# Out-of-plane dipole-derivative charges: a water model

## Problem

**Premises.** A molecule of total charge $Q$ has nuclei at $\mathbf R_A=(x_A,y_A,z_A)$. It is in a nondegenerate Born–Oppenheimer electronic state, with no external field. Its dipole moment $\boldsymbol\mu$ (nuclei plus electrons, directed from negative to positive charge) is a differentiable function of the nuclear positions. In the reference geometry all nuclei lie in the plane $z=0$. The out-of-plane (Dinur–Hagler) charge of atom $A$ is

$$q_A=\left(\frac{\partial\mu_z}{\partial z_A}\right)_0 . \tag{1}$$

The subscript 0 denotes the reference geometry; all other nuclear coordinates are held fixed. The elementary charge is $e$.

**Model.** Take a neutral, water-like molecule with O at the origin and the H atoms at

$$\mathbf R_{1,2}=r\left(\pm\sin\tfrac{\theta}{2},\ \cos\tfrac{\theta}{2},\ 0\right).$$

Its dipole is $\boldsymbol\mu=(0,\mu,0)$. In a distorted geometry the bond lengths are $r_i$, the bond angle is $\vartheta$, and the unit vectors from O to H$_i$ are $\mathbf u_i$. Hydrogen $i$ carries the charge

$$c_i=c_0+a\,(r_i-r)+b\,(\vartheta-\theta).$$

Oxygen carries the charge $-c_1-c_2$ and a point dipole $m(\mathbf u_1+\mathbf u_2)$, with $m$ constant.

All values in the table are assumed, and the numerical results belong to this model.

| Parameter | Assumed value |
|---|---|
| Bond length $r$ | 0.96 Å |
| Bond angle $\theta$ | 105° |
| Dipole $\mu$ | 1.85 D |
| Reference charge $c_0$ | 0.25 $e$ |
| Stretch coefficient $a$ | −0.10 $e$/Å |
| Bend coefficient $b$ | 0.10 $e$/rad |

**Tasks.**

- (a) Show that $q_A$ has no charge-flux part in any planar molecule.
- (b) Prove $\sum_A q_A=Q$ and $\sum_A q_A\mathbf R_A=\boldsymbol\mu$.
- (c) Find the charges of a neutral diatomic and of a neutral, symmetric, bent AH$_2$ molecule. Evaluate them for the model.
- (d) Fix $m$. Check the hydrogen charge by lifting H$_1$ out of the plane by $h$ = 0.05 Å and 0.10 Å.
- (e) Find the two diagonal in-plane dipole derivatives of H$_1$. Does the mean of the three diagonal derivatives, used as a charge, reproduce $\mu$?

## Solution

### (a) No charge flux

Split the dipole into contributions from atomic charges $c_B$ and atomic dipoles $\mathbf m_B$, both dependent on the geometry:

$$\boldsymbol\mu=\sum_B\left(c_B\mathbf R_B+\mathbf m_B\right).$$

Require that the $c_B$ be unchanged by translations, rotations and reflections of the whole molecule, and that the $\mathbf m_B$ transform as polar vectors. Differentiation gives three parts: static charge, charge flux and atomic-dipole flux,

$$\frac{\partial\mu_z}{\partial z_A}=c_A+\sum_B z_B\frac{\partial c_B}{\partial z_A}+\sum_B\frac{\partial m_{B,z}}{\partial z_A}.$$

Reflection in the molecular plane turns the geometry with atom $A$ lifted by $z_A$ into that with $A$ lowered by the same distance. Each $c_B$ is therefore even in $z_A$:

$$\left(\frac{\partial c_B}{\partial z_A}\right)_0=0\quad\text{for all }A,B .$$

No charge moves between atoms to first order, and the second part vanishes term by term. The component $m_{B,z}$ is odd in $z_A$, so the reflection does not force its slope to vanish. Hence

$$q_A=c_A+\sum_B\left(\frac{\partial m_{B,z}}{\partial z_A}\right)_0 . \tag{2}$$

The two terms depend on the chosen split. Their sum does not, because (1) is defined by the total dipole.

### (b) Sum rules

**Translation.** Shift all nuclei by $\delta$ along $z$. The electron density moves with them, so $\mu_z$ changes by $Q\delta$. By the chain rule the first-order change is $\delta\sum_A q_A$. Thus

$$\sum_A q_A=Q . \tag{3}$$

**Rotation.** In the reference geometry $\mu_z=0$, by reflection in the plane. Rotate the molecule rigidly about the $y$ axis by an angle $\varphi$, in the sense that carries $+x$ towards $+z$:

$$x_A\to x_A\cos\varphi,\qquad z_A\to x_A\sin\varphi,\qquad \mu_z\to\mu_x\sin\varphi .$$

The in-plane displacements are of order $\varphi^2$. To first order the chain rule gives $\mu_z=\varphi\sum_A q_Ax_A$, while the rotated vector has $\mu_z=\varphi\,\mu_x$. So $\sum_A q_Ax_A=\mu_x$.

Rotation about the $x$ axis gives $\sum_A q_Ay_A=\mu_y$ in the same way. The $z$ components of both sides vanish. Together,

$$\sum_A q_A\mathbf R_A=\boldsymbol\mu . \tag{4}$$

For $Q\ne0$, both sides of (4) refer to the same origin in the plane. For $Q=0$, the charges sum to zero and both sides are independent of the origin.

### (c) Diatomic and bent AH₂

**Diatomic.** Any plane containing the bond serves as $z=0$. Let the bond length be $R$, and let $\mu$ be the dipole component along the direction from atom $A$ to atom $B$. Equation (3) gives $q_A=-q_B$, and (4) gives $q_BR=\mu$:

$$q_B=-q_A=\frac{\mu}{R}.$$

**Bent AH₂.** With the central atom at the origin and the hydrogens placed as in the model, (3) and (4) read

$$q_A+q_1+q_2=0,\qquad (q_1-q_2)\,r\sin\tfrac{\theta}{2}=0,\qquad (q_1+q_2)\,r\cos\tfrac{\theta}{2}=\mu .$$

For $0<\theta<\pi$ the solution is unique, with $q_1=q_2=q_{\rm H}$:

$$\boxed{\,q_{\rm H}=\frac{\mu}{2r\cos(\theta/2)},\qquad q_A=-2q_{\rm H}\,} \tag{5}$$

**Numbers.**

- $\mu$ = 1.85 D = 6.171 × 10⁻³⁰ C m.
- $2r\cos(\theta/2)$ = 1.169 Å = 1.169 × 10⁻¹⁰ m.
- $q_{\rm H}$ = (6.171 × 10⁻³⁰ C m)/(1.169 × 10⁻¹⁰ m) = 5.28 × 10⁻²⁰ C = **0.330** $e$.
- $q_{\rm O}=-2q_{\rm H}$ = **−0.659** $e$.

The parameters $c_0$, $a$ and $b$ do not enter.

### (d) Direct check

The model is neutral, so its dipole can be taken about the O nucleus:

$$\boldsymbol\mu=\sum_{i=1}^{2}(c_ir_i+m)\,\mathbf u_i . \tag{6}$$

In the reference geometry this gives $\mu=2(c_0r+m)\cos(\theta/2)$. Comparison with (5) fixes $m$:

$m=r\,(q_{\rm H}-c_0)$ = 0.0763 $e$ Å = 0.367 D.

Lift H$_1$ by $h$, keeping O and H$_2$ fixed. Then

$$r_1=\sqrt{r^2+h^2},\qquad \cos\vartheta=\frac{r\cos\theta}{r_1},\qquad u_{1,z}=\frac{h}{r_1},\qquad u_{2,z}=0,$$

and (6) gives

$$\frac{\mu_z}{h}=c_1+\frac{m}{r_1}. \tag{7}$$

Expand in $h$:

$$r_1=r+\frac{h^2}{2r}+O(h^4),\qquad \vartheta=\theta+\frac{h^2\cot\theta}{2r^2}+O(h^4),$$

$$c_1-c_0=\frac{(ar+b\cot\theta)\,h^2}{2r^2}+O(h^4).$$

The charge transfer has no linear term, as found in (a). Substitution in (7) yields

$$\frac{\mu_z}{h}=c_0+\frac{m}{r}+\kappa h^2+O(h^4),\qquad \kappa=\frac{ar+b\cot\theta-m/r}{2r^2}, \tag{8}$$

with $\kappa$ = −0.110 $e$/Å$^2$.

| $h$ (Å) | $(c_1-c_0)/e$ | $\mu_z/(eh)$ from (7) | $\mu_z/(eh)$ from (8), through $h^2$ |
|---|---|---|---|
| limit $h\to0$ | 0 | 0.32953 | 0.32953 |
| 0.05 | −1.66 × 10⁻⁴ | 0.32925 | 0.32925 |
| 0.10 | −6.64 × 10⁻⁴ | 0.32844 | 0.32843 |

Doubling $h$ multiplies the transferred charge by 3.99, close to the factor 4 of a quadratic law.

Both $c_1$ and $\mu_z/h$ are flat at $h=0$ when plotted against the lift, with O and H$_2$ fixed and the assumed parameters unchanged: they are even in $h$, with maxima $c_0$ = 0.25 $e$ and $q_{\rm H}$ = 0.330 $e$. The gap between $c_1$ and the exact curve (7) is the oxygen-dipole term $m/r_1$. The expansion (8), taken through $h^2$, follows (7) closely for small lifts and falls below it as $|h|$ grows.

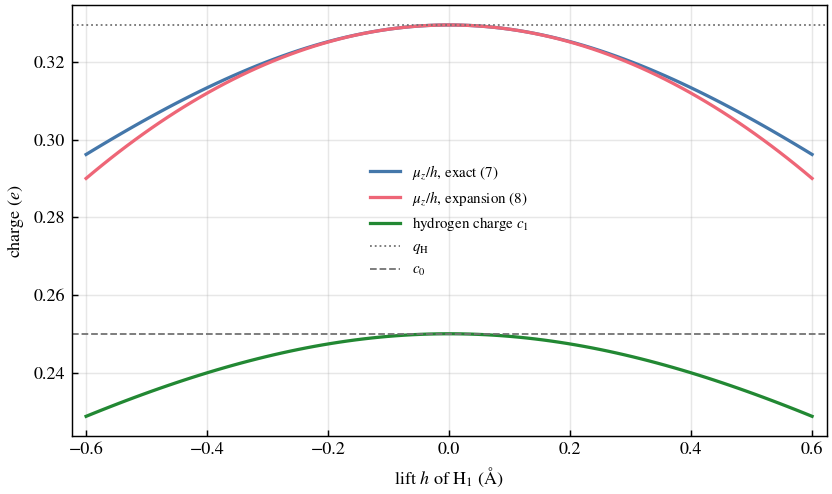

The limit $h\to0$ is $q_{\rm H}=c_0+m/r$, which has the form (2). The static charge supplies 0.25 $e$. The tilt of the oxygen dipole supplies $m/r$ = 0.080 $e$.

### (e) In-plane derivatives

**Along the bond.** Move H$_1$ by $s\,\mathbf u_1$. Then $\delta r_1=s$, while $\vartheta$ and both unit vectors are unchanged. To first order (6) gives $\delta\boldsymbol\mu=(c_0+ar)\,s\,\mathbf u_1$. The diagonal derivative is

$P_\parallel=c_0+ar$ = 0.154 $e$.

**Across the bond.** Move H$_1$ by $s\,\mathbf t$, where $\mathbf t$ is the in-plane unit vector normal to $\mathbf u_1$ that opens the angle. To first order $\delta r_1=0$, $\delta\vartheta=s/r$ and $\delta\mathbf u_1=\mathbf t\,s/r$. Both hydrogen charges change by $bs/r$, so

$$\delta\boldsymbol\mu=\left[q_{\rm H}\,\mathbf t+b\,(\mathbf u_1+\mathbf u_2)\right]s .$$

With $\mathbf t\cdot\mathbf u_1=0$ and $\mathbf t\cdot\mathbf u_2=-\sin\theta$, the diagonal derivative is

$P_\perp=q_{\rm H}-b\sin\theta$ = 0.233 $e$.

Both in-plane derivatives contain charge flux: $ar$ = −0.0960 $e$ and $-b\sin\theta$ = −0.0966 $e$.

**Mean.** One third of the trace of the dipole-derivative tensor is

$$\bar q_{\rm H}=\tfrac13\left(P_\parallel+P_\perp+q_{\rm H}\right)=q_{\rm H}+\tfrac13\left(ar-b\sin\theta-\frac{m}{r}\right),$$

so $\bar q_{\rm H}$ = 0.239 $e$. The trace is independent of the axes, and mirror symmetry gives H$_2$ the same value. The translation argument of (b), applied to each axis, gives $\bar q_{\rm O}=-2\bar q_{\rm H}$.

These mean charges produce the dipole $2\bar q_{\rm H}\,r\cos(\theta/2)$ = 1.34 D, which is smaller than the model's 1.85 D. The out-of-plane charges give $2q_{\rm H}\,r\cos(\theta/2)$ = 1.85 D, as (4) requires.